# Toggle bilayer: notes in the margin of three critical fields

**The line under comment.** Two identical macrospins have anisotropy field $H_k$ and antiparallel coupling field $H_J$. Along the easy axis the antiparallel state gives way at

$$H_{sf}=\sqrt{H_k(H_k+2H_J)},$$

and saturation sets in at $2H_J-H_k$ along the easy axis and at $2H_J+H_k$ along the hard axis. A toggle sequence whose peak field lies on the easy axis, between $H_{sf}$ and $2H_J-H_k$, reverses the pair.

## 1. On "anisotropy field" and "coupling field"

The factors of 2 depend on definitions, so these come first. Each layer has thickness $t$, magnetisation $M_s$ and a uniform moment that stays in the film plane. The angles $\theta_1,\theta_2$ are measured from the common easy axis, and the applied field $H\ge 0$ makes the angle $\varphi$ with it. The coupling energy per area is $J\cos(\theta_1-\theta_2)$ with $J>0$. Dividing the energy per area by $\mu_0M_st$ gives

$$e=H_J\cos(\theta_1-\theta_2)+\tfrac{H_k}{2}(\sin^2\theta_1+\sin^2\theta_2)-H[\cos(\theta_1-\varphi)+\cos(\theta_2-\varphi)],$$

with $H_J=J/(\mu_0M_st)$. Thus $H_J$ is the field that one layer exerts on the other. Thermal agitation is left out, and $0<3H_k<2H_J$ is assumed in notes 2 to 6.

## 2. On "gives way"

Take $\varphi=0$ and the state $\theta_1=0$, $\theta_2=\pi$. Both first derivatives of $e$ vanish there, and the second derivatives are

$$e_{11}=H_J+H_k+H,\qquad e_{22}=H_J+H_k-H,\qquad e_{12}=-H_J .$$

Their trace is positive, so the state is a minimum as long as the determinant is positive:

$$(H_J+H_k)^2-H^2-H_J^2=H_k(H_k+2H_J)-H^2>0 .$$

This is $H<H_{sf}$. The spin-flop field is therefore a limit of stability. The field of equal energies is a different one, found in note 4.

## 3. On the missing second angle

Two angles can be reduced to one without approximation. Write $\theta_1=\psi+\chi$ and $\theta_2=\psi-\chi$. Then $\sin^2\theta_1+\sin^2\theta_2=1-\cos2\psi\cos2\chi$, and the two field terms add up to $-2H\cos\chi\cos(\psi-\varphi)$. With $\cos2\chi=2\cos^2\chi-1$,

$$e=D\cos^2\chi-2H\cos(\psi-\varphi)\cos\chi-H_J+H_k\cos^2\psi,\qquad D=2H_J-H_k\cos2\psi .$$

Since $D>0$, this is a parabola in $\cos\chi$ that opens upwards. Its minimum is at

$$\cos\chi=\frac{H\cos(\psi-\varphi)}{D},$$

provided the right side lies between $-1$ and $1$. Because $D\ge 2H_J-H_k$, this holds for every $\psi$ and $\varphi$ if $H<2H_J-H_k$. Inserting the minimum leaves

$$f(\psi)=-H_J+H_k\cos^2\psi-\frac{H^2\cos^2(\psi-\varphi)}{2H_J-H_k\cos2\psi}.$$

The difference of the two unit moments is $2\sin\chi\,(-\sin\psi,\cos\psi)$. It is perpendicular to the direction $\psi$, so the antiparallel states along the easy axis have $\psi=\pm\pi/2$.

## 4. On the easy axis: three fields near the flop, and one at saturation

Put $\varphi=0$, $H<2H_J-H_k$ and $\tau=\cos^2\psi$. Then $D=2H_J+H_k-2H_k\tau$ and

$$f=-H_J+H_k\tau-\frac{H^2\tau}{D},\qquad \frac{df}{d\tau}=H_k-\frac{H^2(2H_J+H_k)}{D^2}.$$

As $\tau$ grows, $D$ falls and so does $df/d\tau$. Hence $f$ is concave in $\tau$, and its minima can lie only at the ends $\tau=0$ (antiparallel) and $\tau=1$ (flopped, $\psi=0$).

- The end $\tau=0$ is a minimum if $df/d\tau>0$ there. With $D=2H_J+H_k$ this gives $H<H_{sf}$, as in note 2.
- The end $\tau=1$ is a minimum if $df/d\tau<0$ there. With $D=2H_J-H_k$ this gives $H>H_r$, where
$$H_r=(2H_J-H_k)\sqrt{\frac{H_k}{2H_J+H_k}} .$$
- The two ends have equal energy at $H_e=\sqrt{H_k(2H_J-H_k)}$, and $H_e^2=H_rH_{sf}$.

A rising field thus keeps the antiparallel state up to $H_{sf}$, and a falling field keeps the flopped state down to $H_r$.

In the flopped state the moments stand at $\pm\chi$ with $\cos\chi=H/(2H_J-H_k)$. They close on the field at $H=2H_J-H_k$. For the parallel state $\theta_1=\theta_2=0$, the second derivatives of $e$ have the eigenvalues $H+H_k$ (both moments turn together) and $H+H_k-2H_J$ (they turn oppositely). Both are positive above the same field, which is the easy-axis saturation field.

The flop precedes saturation because

$$(2H_J-H_k)^2-H_{sf}^2=2H_J(2H_J-3H_k)>0 .$$

## 5. On the changed sign along the hard axis

Put $\varphi=\pi/2$ and keep $\tau=\cos^2\psi$. Now

$$f=-H_J+H_k\tau-\frac{H^2(1-\tau)}{D},\qquad \frac{df}{d\tau}=H_k+\frac{H^2(2H_J-H_k)}{D^2}>0 .$$

The minimum is at $\tau=0$, with the bisector $\psi$ along the field, and $\cos\chi=H/(2H_J+H_k)$. This opening closes at $H=2H_J+H_k$.

The bound on $\cos\chi$ needs a check here, since $H$ may exceed $2H_J-H_k$. With $s=|\sin\psi|$, the size of $\cos\chi$ is $Hs/(2H_J-H_k+2H_ks^2)$. This rises with $s$ on $0\le s\le1$ because $2H_J>3H_k$, so it stays below 1 for $H<2H_J+H_k$.

For the parallel state along the hard axis the eigenvalues are $H-H_k$ and $H-H_k-2H_J$, both positive above $2H_J+H_k$. The anisotropy helps to align the moments in one case and opposes it in the other, hence the two signs.

## 6. On "toggle window"

Two write lines give equal fields $h$ at $\varphi=+\pi/4$ and $\varphi=-\pi/4$. The sequence is: first line on, second line on, first line off, second line off. With both on, the field has $\varphi=0$ and the peak value $H_p=\sqrt2\,h$. Let the field change slowly, so that $\psi$ slides downhill in $f$ while $\chi$ stays at its minimum. Let $H_p<2H_J-H_k$.

The slopes of $f$ at two directions steer the motion:

$$f'(0)=-\frac{H^2\sin2\varphi}{2H_J-H_k},\qquad f'(\pi/2)=+\frac{H^2\sin2\varphi}{2H_J+H_k}.$$

Start at $\psi=\pi/2$.

1. While $0<\varphi\le\pi/4$, the slope is positive at $\pi/2$ and negative at $0$. So $\psi$ enters the interval $(0,\pi/2)$ and cannot leave it.
2. At the peak, $\varphi=0$. If $H_p>H_{sf}$, note 4 gives $df/d\tau<0$ for all $\tau$, so $\psi$ slides to $0$.
3. While $-\pi/4\le\varphi<0$, both slopes have changed sign. Since $f$ has period $\pi$, the slope at $-\pi/2$ equals that at $\pi/2$. So $\psi$ enters $(-\pi/2,0)$ and stays there.
4. At zero field $f=-H_J+H_k\cos^2\psi$, and $\psi$ slides to $-\pi/2$.

The bisector has turned by $-\pi$. Throughout, $|\cos\chi|<1$, so $\sin\chi$ has kept its sign, and the difference of the moments has reversed. Because $f$ has period $\pi$, the same sequence also reverses the other state. This proves toggling for

$$H_{sf}<\sqrt2\,h<2H_J-H_k .$$

If instead $H_p<H_r$, then $df/d\tau>0$ for all $\tau$. In step 2, $\psi$ returns to $\pi/2$; in step 3 it enters $(\pi/2,\pi)$; in step 4 it comes back to $\pi/2$. The pair does not toggle. For $H_r<H_p<H_{sf}$ both ends are minima, and the outcome depends on which side of the barrier $\psi$ arrives.

## 7. On "identical": what a small imbalance does

Let the thicknesses be $t_1>t_2$, with the same $M_s$ and $H_k$. The coupling fields on the two layers are

$$a=\frac{J}{\mu_0M_st_1},\qquad b=\frac{J}{\mu_0M_st_2},\qquad b>a .$$

The field is along the easy axis, and $k$ stands for $H_k$. For the antiparallel state with the thicker layer along the field, the determinant of second derivatives, divided by $\mu_0^2M_s^2t_1t_2$, is

$$(a+k+H)(b+k-H)-ab=k(k+a+b)+(b-a)H-H^2 .$$

Reversing the state reverses the sign of the linear term. The two limits of stability are therefore

$$H_\pm=\sqrt{\tfrac{(b-a)^2}{4}+k(k+a+b)}\;\pm\;\frac{b-a}{2}.$$

The thicker layer can point along the field up to $H_+$, but against it only up to $H_-$. The gap has the width $H_+-H_-=b-a$.

For the parallel state along the field, the same scaled determinant is $(H+k)(H+k-a-b)$, so it is stable above $a+b-k$. Along the hard axis $k$ changes sign, which gives $a+b+k$.

## 8. On "direct write": where does the unstable state go?

Loss of stability does not name the destination. For this, all other stationary states are needed. With $c_i=\cos\theta_i$ and $s_i=\sin\theta_i$, they obey

$$s_1(kc_1+H)=a\sin(\theta_1-\theta_2),\qquad s_2(kc_2+H)=-b\sin(\theta_1-\theta_2).$$

If one sine vanishes, so does the other, and the state is collinear. Otherwise put $q=-s_2/s_1$ and divide by the sines:

$$(aq-k)c_1+ac_2=H,\qquad bc_1+(b/q-k)c_2=H .$$

With $S=aq+b/q-k$, the solution is

$$c_1=\frac{H(a+k-b/q)}{kS},\qquad c_2=\frac{H(b+k-aq)}{kS}.$$

For $S=0$ and $H>0$ the two equations contradict each other. The condition $1-c_2^2=q^2(1-c_1^2)$ then gives, after removal of the factor $1+q$,

$$H^2=\frac{k(1-q)S^2}{2b+k-q(2a+k)},$$

$$c_1^2-1=\frac{(aq-b)\,[aq^2-(a+b+2k)q+b]}{kq^2\,[q(2a+k)-(2b+k)]}.$$

The removed case $q=-1$ has $c_1=c_2=-H/k$ and is absent for $H>k$.

Let $q_-<q_+$ be the roots of the square bracket in the numerator. The bracket is negative at $q=1$ and at $q=b/a$, so $0<q_-<1$ and $q_+>b/a$. Put $q_0=(2b+k)/(2a+k)$, which lies between 1 and $b/a$. Positive $H^2$ requires $q<1$ or $q>q_0$. Together with $c_1^2<1$ this leaves two branches.

- **$q_-<q<1$.** Let $2\sqrt{ab}>k$, so that $S\ge2\sqrt{ab}-k>0$. Both $S$ and $(1-q)/[2b+k-q(2a+k)]$ fall as $q$ rises. Hence $H$ runs from $0$ at $q=1$ to its value at $q_-$. There $c_2=1$ and $c_1=-1$, so that value is $H_-$.
- **$b/a<q<q_+$.** At $q=b/a$ the field is $a+b-k$. At $q_+$, $c_1=1$ and $c_2=-1$, so the field is $H_+$. In between,
$$\frac{d\ln H^2}{dq}=-\frac{q_0-1}{(q-1)(q-q_0)}+\frac{2(a-b/q^2)}{S}.$$
The first term is smallest in size at $q_+$, and the second is at most $2(a-b/q_+^2)/(2\sqrt{ab}-k)$. So $H$ falls steadily from $a+b-k$ to $H_+$ if
$$\frac{2(a-b/q_+^2)}{2\sqrt{ab}-k}<\frac{q_0-1}{(q_+-1)(q_+-q_0)} .$$

Under this inequality, and with $H_->k$, no canted stationary state exists for $H_-<H<H_+$. Of the four collinear states, both parallel ones are unstable, and so is the antiparallel one with the thicker layer against the field. One minimum remains: thicker layer along the field. Downhill relaxation from a generic small deviation ends there, and the state survives the removal of the field. The interval from $H_-$ to $H_+$ is the direct-write region.

## 9. On the size of things: an unbalanced NiFe pair

All parameters are assumed for a model NiFe pair: $M_s=$ 800 kA/m, $H_k=$ 1.00 kA/m, $J=$ 0.100 mJ/m², $t_1=$ 4.2 nm and $t_2=$ 3.8 nm. A balanced pair with the mean thickness 4.0 nm and the same $J$ serves as reference.

| Easy-axis field unless stated | Balanced (kA/m) | Unbalanced (kA/m) |
|---|---|---|
| Coupling fields | 24.9 | 23.7 and 26.2 |
| Flopped state lost on falling field, $H_r$ | 6.84 | not evaluated |
| Thicker layer against field: limit $H_-$ | 7.12 | 5.99 |
| Thicker layer along field: limit $H_+$ | 7.12 | 8.49 |
| Saturation, easy axis | 48.7 | 48.9 |
| Saturation, hard axis | 50.7 | 50.9 |

In the balanced pair the two limits coincide at $H_{sf}$. By note 6 it toggles when each line supplies between 5.04 and 34.5 kA/m.

In the unbalanced pair the inequality of note 8 is met: its left side is 0.424 and its right side 0.865. The direct-write region is therefore the whole gap, 2.49 kA/m wide. An assumed easy-axis pulse of 7.00 kA/m lies inside it and leaves the thicker layer along the pulse, whichever antiparallel state came before. A pulse of the opposite sign writes the opposite state. Above $H_+$ neither antiparallel state is stable, so the imbalance has raised the field at which both are lost from 7.12 to 8.49 kA/m.

How quickly do the two limits of stability separate as the layers become unequal? The plot shows $H_+$ and $H_-$ against $t_1-t_2$, with the mean thickness held at 4.0 nm, $M_s=$ 800 kA/m, $H_k=$ 1.00 kA/m and $J=$ 0.100 mJ/m². From their common value $H_{sf}$ at equal thickness, $H_+$ rises and $H_-$ falls, and at the marked difference of 0.4 nm they enclose the gap of the unbalanced pair.

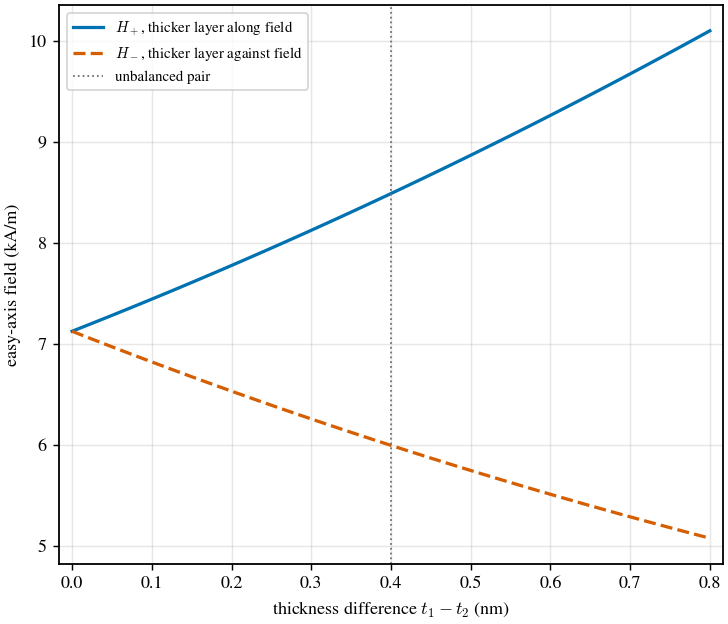

